## Appendix: Curvature of the Kohn–Sham energy in the occupation numbers

### Conventions and premises

Hartree atomic units are used and the system is spin-unpolarised. The real orthonormal orbitals $\phi_i$ carry occupations $0\le f_i\le2$. With $n_i=\phi_i^2$ the density is $n=\sum_i f_i n_i$. For two functions, $\langle a|b\rangle=\int ab\,d^3r$. Kernels act as integral operators, and products of kernels are operator products. The energy is

$$E=\sum_i f_i\langle\phi_i|-\tfrac12\nabla^2+v|\phi_i\rangle+E_{\rm Hxc}[n],\tag{A1}$$

where $v$ is a fixed external potential and $E_{\rm Hxc}$ is the sum of the Hartree and exchange-correlation energies. The orbitals solve the Kohn–Sham equations

$$\left(-\tfrac12\nabla^2+v_{\rm KS}\right)\phi_i=\varepsilon_i\phi_i,\qquad v_{\rm KS}=v+\frac{\delta E_{\rm Hxc}}{\delta n}.\tag{A2}$$

The second functional derivative of $E_{\rm Hxc}$ is the symmetric kernel

$$K(\mathbf r,\mathbf r')=\frac1{|\mathbf r-\mathbf r'|}+f_{\rm xc}(\mathbf r,\mathbf r').\tag{A3}$$

Three premises hold throughout.

1. $E_{\rm Hxc}$ is a twice differentiable functional of $n$ and has no separate dependence on the occupations.
2. The spectrum is discrete, the orbitals form a complete set, and the self-consistent solution depends differentiably on the occupations. At an end of the range of $f_i$, derivatives are one-sided.
3. The changes of $v_{\rm KS}$ that occur have no matrix element between two different orbitals of equal energy.

### Problem 1. The slope of the energy

Find $\partial E/\partial f_j$ when the orbitals stay self-consistent, and express the second derivatives of $E$ through the eigenvalues.

**Solution.** The energy (A1) depends on $f_j$ explicitly and through the orbitals. The explicit dependence gives $\langle\phi_j|-\tfrac12\nabla^2+v|\phi_j\rangle+\langle n_j|\delta E_{\rm Hxc}/\delta n\rangle$, which is $\varepsilon_j$ by (A2). The dependence through the orbitals gives

$$2\sum_i f_i\Big\langle\frac{\partial\phi_i}{\partial f_j}\Big|-\tfrac12\nabla^2+v_{\rm KS}\Big|\phi_i\Big\rangle=\sum_i f_i\varepsilon_i\frac{\partial}{\partial f_j}\langle\phi_i|\phi_i\rangle=0,$$

because the norms are fixed. What remains is Janak's theorem, and a further derivative defines the curvature matrix $U$:

$$\frac{\partial E}{\partial f_j}=\varepsilon_j,\qquad U_{ij}\equiv\frac{\partial^2E}{\partial f_i\,\partial f_j}=\frac{\partial\varepsilon_i}{\partial f_j}.\tag{A4}$$

### Problem 2. The response at fixed occupations

Find the first-order changes of the eigenvalues and of the density when $v_{\rm KS}$ changes by $\delta v$ and the occupations are held fixed. Determine the symmetry and the sign of the response kernel, and its action on a constant.

**Solution.** By premise 3, first-order perturbation theory applies in its nondegenerate form:

$$\delta\varepsilon_k=\langle n_k|\delta v\rangle,\qquad\delta\phi_k=\sum_{m}{}'\,\phi_m\frac{\langle\phi_m|\delta v|\phi_k\rangle}{\varepsilon_k-\varepsilon_m}.\tag{A5}$$

The prime omits terms with $\varepsilon_m=\varepsilon_k$. Insert this in $\delta n=2\sum_k f_k\phi_k\,\delta\phi_k$ and symmetrise the double sum in $k$ and $m$. The result is $\delta n=\chi_0\,\delta v$ with

$$\chi_0(\mathbf r,\mathbf r')=\sum_{k,m}{}'\,\frac{f_k-f_m}{\varepsilon_k-\varepsilon_m}\,\phi_k(\mathbf r)\phi_m(\mathbf r)\,\phi_k(\mathbf r')\phi_m(\mathbf r').\tag{A6}$$

This kernel is symmetric. Orthogonality gives $\int\chi_0\,d^3r'=0$, so a constant potential induces no density and, by symmetry, an induced density carries no net charge. The quadratic form is

$$\langle\delta v|\chi_0|\delta v\rangle=\sum_{k,m}{}'\,\frac{f_k-f_m}{\varepsilon_k-\varepsilon_m}\,\langle\phi_k|\delta v|\phi_m\rangle^2.$$

Hence $\chi_0$ is negative semidefinite if, in every coupled pair, the lower orbital has at least the occupation of the higher one.

### Problem 3. The screened curvature matrix

Express $U_{ij}$ through $K$ and $\chi_0$, assuming that $1-\chi_0K$ is invertible. Show that the result is symmetric, and compare it with the unrelaxed matrix $K_{ij}=\langle n_i|K|n_j\rangle$. Extend it to the shells of a spherical system.

**Solution.** Let $\rho_j=\partial n/\partial f_j$ and $w_j=\partial v_{\rm KS}/\partial f_j$. The density changes directly by $n_j$ and indirectly through the relaxation of all orbitals in the potential $w_j$. The potential in turn follows the density through (A2) and (A3):

$$\rho_j=n_j+\chi_0w_j,\qquad w_j=K\rho_j.\tag{A7}$$

Therefore $\rho_j=(1-\chi_0K)^{-1}n_j$. By (A5), $\partial\varepsilon_i/\partial f_j=\langle n_i|w_j\rangle$, and (A4) becomes

$$\boxed{\;\frac{\partial^2E}{\partial f_i\,\partial f_j}=\frac{\partial\varepsilon_i}{\partial f_j}=\langle n_i|W|n_j\rangle,\qquad W=K(1-\chi_0K)^{-1}.\;}\tag{A8}$$

The identity $(1-K\chi_0)K=K(1-\chi_0K)$ gives $W=(1-K\chi_0)^{-1}K$. Since $K$ and $\chi_0$ are symmetric, this expression is the transpose of the one in (A8). Thus $W$ is symmetric and $U_{ij}=U_{ji}$: filling level $j$ shifts level $i$ at the same rate as filling level $i$ shifts level $j$.

If $\chi_0$ is negative semidefinite, write $\chi_0=-B^2$ with $B$ symmetric. Multiplication by $1+B^2K$ verifies that $(1+B^2K)^{-1}=1-B(1+BKB)^{-1}BK$, so

$$W=K-KB\,(1+BKB)^{-1}BK.$$

When $1+BKB$ is positive definite, the subtracted operator is positive semidefinite. For any real coefficients $c_i$ it follows that

$$\sum_{ij}c_ic_jU_{ij}\le\sum_{ij}c_ic_jK_{ij}.\tag{A9}$$

Under these conditions relaxation cannot raise the curvature along any direction in the space of occupations.

In a spherical system, spread the electrons of each shell evenly over its $2l+1$ orbitals. The density and its changes are then spherical. A spherical $\delta v$ couples no orbitals with different angular quantum numbers, and radial levels of the same $l$ are nondegenerate, so premise 3 holds even where two shells of different $l$ cross. By the chain rule, (A4) and (A8) remain valid with $f_i$ the number of electrons in shell $i$ and $n_i$ the average of $\phi^2$ over that shell. The sum (A6) still runs over individual orbitals.

### Problem 4. A check on two sites

Two sites $a$ and $b$ have energies $-\eta$ and $+\eta$ and a hopping matrix element $-t$, with $t>0$. Let $E_{\rm Hxc}=\tfrac u2[n(a)^2+n(b)^2]$ with $u>0$, and replace integrals by sums over sites. For $N=f_1+f_2$ and $D=f_1-f_2>0$, compute $U$ both from the energy and from (A8).

**Solution.** Write the lower orbital as $\phi_1=(\cos\frac\theta2,\sin\frac\theta2)$ and the upper one as $\phi_2=(-\sin\frac\theta2,\cos\frac\theta2)$, with $0<\theta<\pi$. Then

$$E=-D\,(t\sin\theta+\eta\cos\theta)+\frac u4\left(N^2+D^2\cos^2\theta\right).$$

Self-consistency is the condition $\partial E/\partial\theta=0$, which reads $\eta=t\cot\theta+\tfrac12uD\cos\theta$. At this point the second partial derivatives are

$$E_{DD}=\frac u2\cos^2\theta,\qquad E_{D\theta}=-\frac{uD}2\sin\theta\cos\theta,\qquad E_{\theta\theta}=\frac{Dt}{\sin\theta}+\frac{uD^2}2\sin^2\theta.$$

The angle follows $D$ at the rate $-E_{D\theta}/E_{\theta\theta}$, so the relaxed curvature in $D$ is

$$Y=E_{DD}-\frac{E_{D\theta}^2}{E_{\theta\theta}}=\frac{\tfrac12u\cos^2\theta}{1+uD\sin^3\theta/(2t)}.$$

The curvature in $N$ is $u/2$, and the mixed derivative in $N$ and $D$ vanishes. With $\partial/\partial f_{1,2}=\partial/\partial N\pm\partial/\partial D$ this gives

$$U_{11}=U_{22}=\frac u2+Y,\qquad U_{12}=\frac u2-Y.\tag{A10}$$

For the second route, the off-diagonal element $-t$ of the Kohn–Sham Hamiltonian fixes the gap, $\varepsilon_2-\varepsilon_1=2t/\sin\theta$. The kernel $K$ is $u$ times the unit matrix, and (A6) gives

$$\chi_0=-\frac{D\sin^3\theta}{4t}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

Thus $W$ has the eigenvalue $u$ on $(1,1)$ and the eigenvalue $u/[1+uD\sin^3\theta/(2t)]$ on $(1,-1)$. Inserting $n_{1,2}=\tfrac12(1,1)\pm\tfrac12\cos\theta\,(1,-1)$ in (A8) reproduces (A10).

### Problem 5. Transfer between two levels

Move $x$ electrons from level $i$ to level $j$, keeping all other occupations fixed. When does the energy have a minimum with both levels partly filled? How do the two levels share electrons added at such a minimum?

**Solution.** Along the path $f_i-x$, $f_j+x$, equations (A4) and (A8) give

$$\frac{dE}{dx}=\varepsilon_j-\varepsilon_i,\qquad\frac{d^2E}{dx^2}=\Gamma\equiv U_{ii}+U_{jj}-2U_{ij}=\langle n_i-n_j|W|n_i-n_j\rangle.\tag{A11}$$

A stationary point inside the allowed interval of $x$ therefore requires degenerate levels. It is a local minimum with fractional occupations if $\Gamma>0$, and a local maximum if $\Gamma<0$.

To examine the sign, put $\rho=\rho_i-\rho_j$. By (A7), $n_i-n_j=\rho-\chi_0K\rho$, so

$$\Gamma=\langle\rho|K|\rho\rangle-\langle K\rho|\chi_0|K\rho\rangle.$$

For $f_{\rm xc}=0$ the kernel $K$ is positive definite, and a negative semidefinite $\chi_0$ then gives $\Gamma>0$ whenever $n_i\ne n_j$. A negative $f_{\rm xc}$ removes this guarantee, and the sign has to be computed.

Let $\Delta=\varepsilon_i-\varepsilon_j$ at $x=0$. If $U$ is held constant, the energy changes by $-\Delta x+\tfrac12\Gamma x^2$. For $\Gamma>0$ the minimum lies at

$$x_*=\frac\Delta\Gamma,\qquad E(x_*)-E(0)=-\frac{\Delta^2}{2\Gamma},\tag{A12}$$

provided that $x_*$ is inside the allowed interval.

Now add $dN=df_i+df_j$ electrons. The system stays at the minimum if the two eigenvalues keep a common value $\mu$, that is, if $U_{ii}\,df_i+U_{ij}\,df_j=U_{ij}\,df_i+U_{jj}\,df_j=d\mu$. By (A4), $\mu=dE/dN$. Solving the linear equations gives

$$\frac{df_i}{dN}=\frac{U_{jj}-U_{ij}}\Gamma,\qquad\frac{df_j}{dN}=\frac{U_{ii}-U_{ij}}\Gamma,\qquad\frac{d^2E}{dN^2}=\frac{U_{ii}U_{jj}-U_{ij}^2}\Gamma.\tag{A13}$$

The last expression equals $U_{ii}-(U_{ii}-U_{ij})^2/\Gamma$, and likewise with $i$ and $j$ exchanged. The curvature for shared filling therefore cannot exceed that for filling either level alone.

### Problem 6. The curvature matrix of a jellium sphere

A fixed uniform background of charge $Z$ fills a sphere of radius $R$ and volume $V$. A hard wall at $r=R$ confines the electrons. Put $k_F=(3\pi^2Z/V)^{1/3}$ and define a model by three assumptions.

**(a)** In a neutral reference state, $v_{\rm KS}$ is taken to be constant inside the wall. If $\xi_i$ is the $\nu$th zero of the spherical Bessel function $j_l$, the shell $i=\nu l$ has, up to a common constant in the energies,

$$\varepsilon_i=\frac{\xi_i^2}{2R^2},\qquad n_i(r)=\frac{j_l(\xi_ir/R)^2}{2\pi R^3\,j_{l+1}(\xi_i)^2}.\tag{A14}$$

**(b)** Correlation is omitted, and exchange is local with energy density $-\tfrac34(3/\pi)^{1/3}n^{4/3}$. Its second derivative is taken at the background density, so that $f_{\rm xc}=f_{\rm x}\,\delta(\mathbf r-\mathbf r')$ with $f_{\rm x}=-\pi/k_F^2$.

**(c)** The sum (A6) is replaced inside the sphere by

$$\chi_0(\mathbf r,\mathbf r')=-g\left[\delta(\mathbf r-\mathbf r')-\frac1V\right],\qquad g=\frac{k_F}{\pi^2},\tag{A15}$$

where $g$ is the density of states per volume of the uniform gas at the Fermi level. This kernel has the three properties found in Problem 2: it is symmetric, is negative semidefinite and annihilates constants.

Find $U_{ij}$ for spherical densities, given that $\gamma\equiv1+gf_{\rm x}>0$.

**Solution.** The functions

$$e_p(r)=\frac{\sin q_pr}{r\sqrt{2\pi R}},\qquad q_p=\frac{(p-\frac12)\pi}R,\qquad p=1,2,\dots$$

form an orthonormal basis of the spherical functions inside the wall. The Coulomb potential $\varphi$ of $e_p$ obeys $\nabla^2\varphi=-4\pi e_p$. It is proportional to $1/r$ outside, which imposes $(r\varphi)'=0$ at $R$. Since $\cos q_pR=0$, the regular solution is $\varphi=4\pi e_p/q_p^2$. Hence $K$ is diagonal in this basis, with eigenvalues $K_p$ given by

$$K_p=\frac{4\pi}{q_p^2}+f_{\rm x},\qquad1+gK_p=\gamma\left(1+\frac{\kappa^2}{q_p^2}\right),\qquad\kappa^2=\frac{4\pi g}\gamma.$$

Let the index $0$ denote the uniform density $n_0=1/V$, and put $G=gV$. Define

$$a_{ip}=\langle e_p|n_i\rangle,\qquad S_{ij}=\sum_p\frac{K_p\,a_{ip}a_{jp}}{1+gK_p}.\tag{A16}$$

The volume average of $w_j$ is $\langle n_0|w_j\rangle=U_{0j}$, so (A15) gives $\chi_0w_j=-gw_j+GU_{0j}n_0$. The pair (A7) becomes

$$(1+gK)\,w_j=K\,(n_j+GU_{0j}\,n_0).$$

Solving for $w_j$ and projecting on $n_i$ gives $U_{ij}=S_{ij}+GS_{i0}U_{0j}$. The case $i=0$ yields $U_{0j}=S_{0j}/(1-GS_{00})$.

The denominator can be summed. Direct integration gives $a_{0p}=4\pi(-1)^{p-1}/(Vq_p^2\sqrt{2\pi R})$, and completeness gives $\sum_pa_{0p}^2=1/V$. Therefore

$$1-GS_{00}=V\sum_p\frac{a_{0p}^2}{1+gK_p}=\frac2{GR}\sum_p\left(\frac1{q_p^2}-\frac1{q_p^2+\kappa^2}\right).$$

The partial-fraction series of the hyperbolic tangent is $\frac2R\sum_p(q_p^2+\kappa^2)^{-1}=\tanh(\kappa R)/\kappa$, with the limit $R$ at $\kappa=0$. It follows that $1-GS_{00}=C/G$ and

$$U_{ij}=S_{ij}+\frac{G^2}C\,S_{0i}S_{0j},\qquad C=R-\frac{\tanh\kappa R}\kappa.\tag{A17}$$

The unrelaxed matrix is $K_{ij}=\sum_pK_pa_{ip}a_{jp}$. In this model $B$ is $\sqrt g$ times the projector on functions of zero mean. The Coulomb kernel is positive, so $1+BKB\ge\gamma>0$ and the bound (A9) applies.

### Problem 7. The capacitance

Find the curvature for a level of uniform density $n_0$, its limit for a large sphere, and the distribution of the added charge. Identify the length $C$.

**Solution.** Inserting $S_{00}=(1-C/G)/G$ in (A17) gives

$$U_{00}=\frac1C-\frac1G.\tag{A18}$$

Suppose that added electrons fill a ladder of levels, each of density $n_0$, which holds $G$ electrons per unit energy. Adding $dN$ electrons lifts the whole ladder by $U_{00}\,dN$, and the highest occupied level moves up the ladder by $dN/G$ on average. The sum is $d\mu=dN/C$, so $C$ is the capacitance of the model sphere.

At fixed background density, $\kappa$ is constant and $G$ grows as $R^3$. Hence $RU_{00}\to1$ as $R\to\infty$, which is the value for a conducting sphere. The unrelaxed element is $K_{00}=6/(5R)+f_{\rm x}/V$, whose first term is twice the electrostatic energy of a uniform ball of unit charge. Screening thus reduces the coefficient of $1/R$ from $6/5$ to $1$.

The added density obeys $(1+gK)\rho_0=(1+GU_{00})\,n_0=(G/C)\,n_0$. Its expansion coefficients are $(-1)^{p-1}\kappa^2/[C\sqrt{2\pi R}\,(q_p^2+\kappa^2)]$. Comparison with

$$\int_0^R\sinh\kappa r\,\sin q_pr\,dr=\frac{(-1)^{p-1}\kappa\cosh\kappa R}{q_p^2+\kappa^2}$$

identifies it as

$$\rho_0(r)=\frac{\kappa\sinh\kappa r}{4\pi C\,r\cosh\kappa R},\qquad\int\rho_0\,d^3r=1.\tag{A19}$$

For $\kappa R\gg1$, the electron enters a uniform level, but the relaxation of the other electrons moves the net charge into a surface layer of thickness $1/\kappa$.

### Problem 8. Charging a sphere with two open shells

Let the jellium sphere model a doped semiconductor island of radius 12 nm whose background consists of $Z$ = 80 ionised donors. Assume a single isotropic band with $m^*/m_e$ = 0.2, and assume a relative permittivity $\epsilon_r$ = 10 both inside and outside the island.

In the assumed reference state the shells 1s, 1p, 1d, 2s, 1f, 2p, 1g and 2d are full and hold 68 electrons. The 3s shell is full as well, and the 1h shell holds the remaining 10 of its possible 22. Allow transfer between 3s and 1h, labelled $s$ and $h$, with $U$ held constant and all other occupations fixed. Find the occupations of lowest energy and the curvature of the energy on charging.

**Solution.** The preceding formulas apply in the effective units of length and energy, $a^*=a_0\epsilon_rm_e/m^*$ = 2.65 nm and $E^*=E_{\rm h}\,m^*/(m_e\epsilon_r^2)$ = 54.4 meV, where $a_0$ is the Bohr radius and $E_{\rm h}$ the hartree. All values below belong to the model with these assumed parameters.

The donor density is 1.11 × 10¹⁹ cm⁻³. It gives $k_Fa^*$ = 1.82 and $\gamma$ = 0.825, so the condition $\gamma>0$ is met. Further, $\kappa R$ = 7.61, and the capacitance of Problem 7, expressed as a length, is $C$ = 10.4 nm.

The relevant zeros are $\xi_h$ = 9.3558, the first zero of $j_5$, and $\xi_s=3\pi$. By (A14), the full 3s shell lies above the open 1h shell by $\Delta$ = 1.71 meV. The coefficients $a_{ip}$ follow from (A14) and (A16) by numerical integration. With the sums over $p$ cut off after 16 terms, the matrix elements are as follows.

| Element | Unrelaxed, $K_{ij}$ (meV) | Screened, $U_{ij}$ (meV) |
|---|---|---|
| $hh$ | 14.98 | 13.68 |
| $ss$ | 21.82 | 15.71 |
| $hs$ | 15.73 | 13.58 |
| $hh+ss-2hs$ | 5.33 | 2.23 |

Screening lowers both diagonal elements and the transfer curvature, in accordance with (A9). The screened $\Gamma$ in the last row is positive although $f_{\rm x}$ is negative.

By (A12), $x_*$ = 0.77 electrons pass from 3s to 1h, which is inside the allowed interval $0<x<2$. The minimum is therefore fractional, with $f_s$ = 1.23 and $f_h$ = 10.77. There the two shells are degenerate, and the energy lies 0.66 meV below that of the reference state. The unrelaxed matrix would give a smaller transfer of 0.32 electrons.

The plot below shows the energy change $-\Delta x+\tfrac12\Gamma x^2$ along the transfer path at fixed electron number, with $\Delta$ = 1.71 meV, for the screened curvature of 2.23 meV and the unrelaxed one of 5.33 meV. Both curves start with the slope $-\Delta$ set by Janak's theorem. Relaxation of the orbitals flattens the parabola, which moves the minimum to larger $x$ and deepens it from 0.28 meV to 0.66 meV.

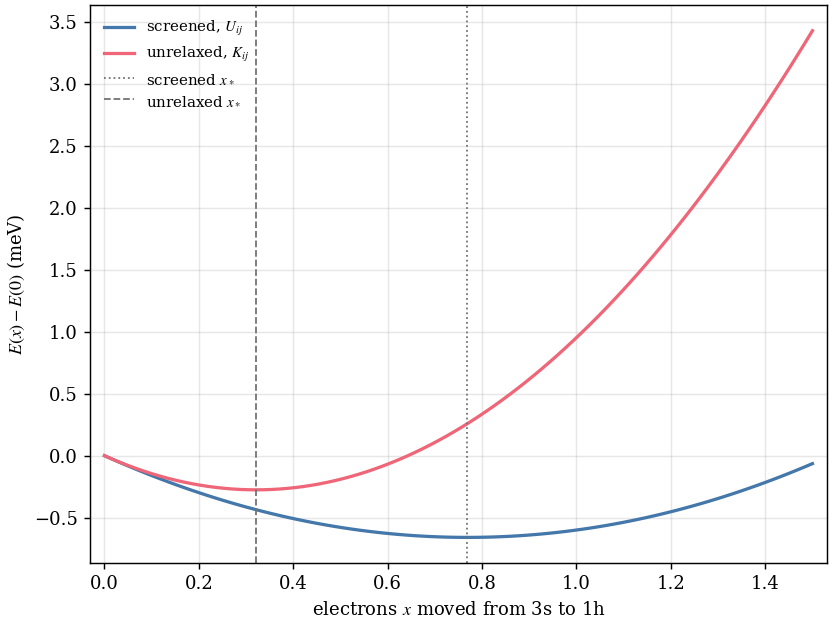

On charging, the two shells stay degenerate and share the added electrons according to (A13), with $df_h/dN$ = 0.96 and $df_s/dN$ = 0.04. Both remain partly filled when one electron is added or removed. The minimised energy is thus quadratic in $N$ from $Z-1$ to $Z+1$, and

$$E(Z+1)+E(Z-1)-2E(Z)=\frac{U_{hh}U_{ss}-U_{hs}^2}{U_{hh}+U_{ss}-2U_{hs}}.$$

For the model island this charging curvature is 13.7 meV. The ladder of uniform levels in Problem 7 gives $1/C$ = 13.8 meV, and both values exceed the $1/R$ = 12.0 meV of a conducting sphere of the same radius in the same dielectric.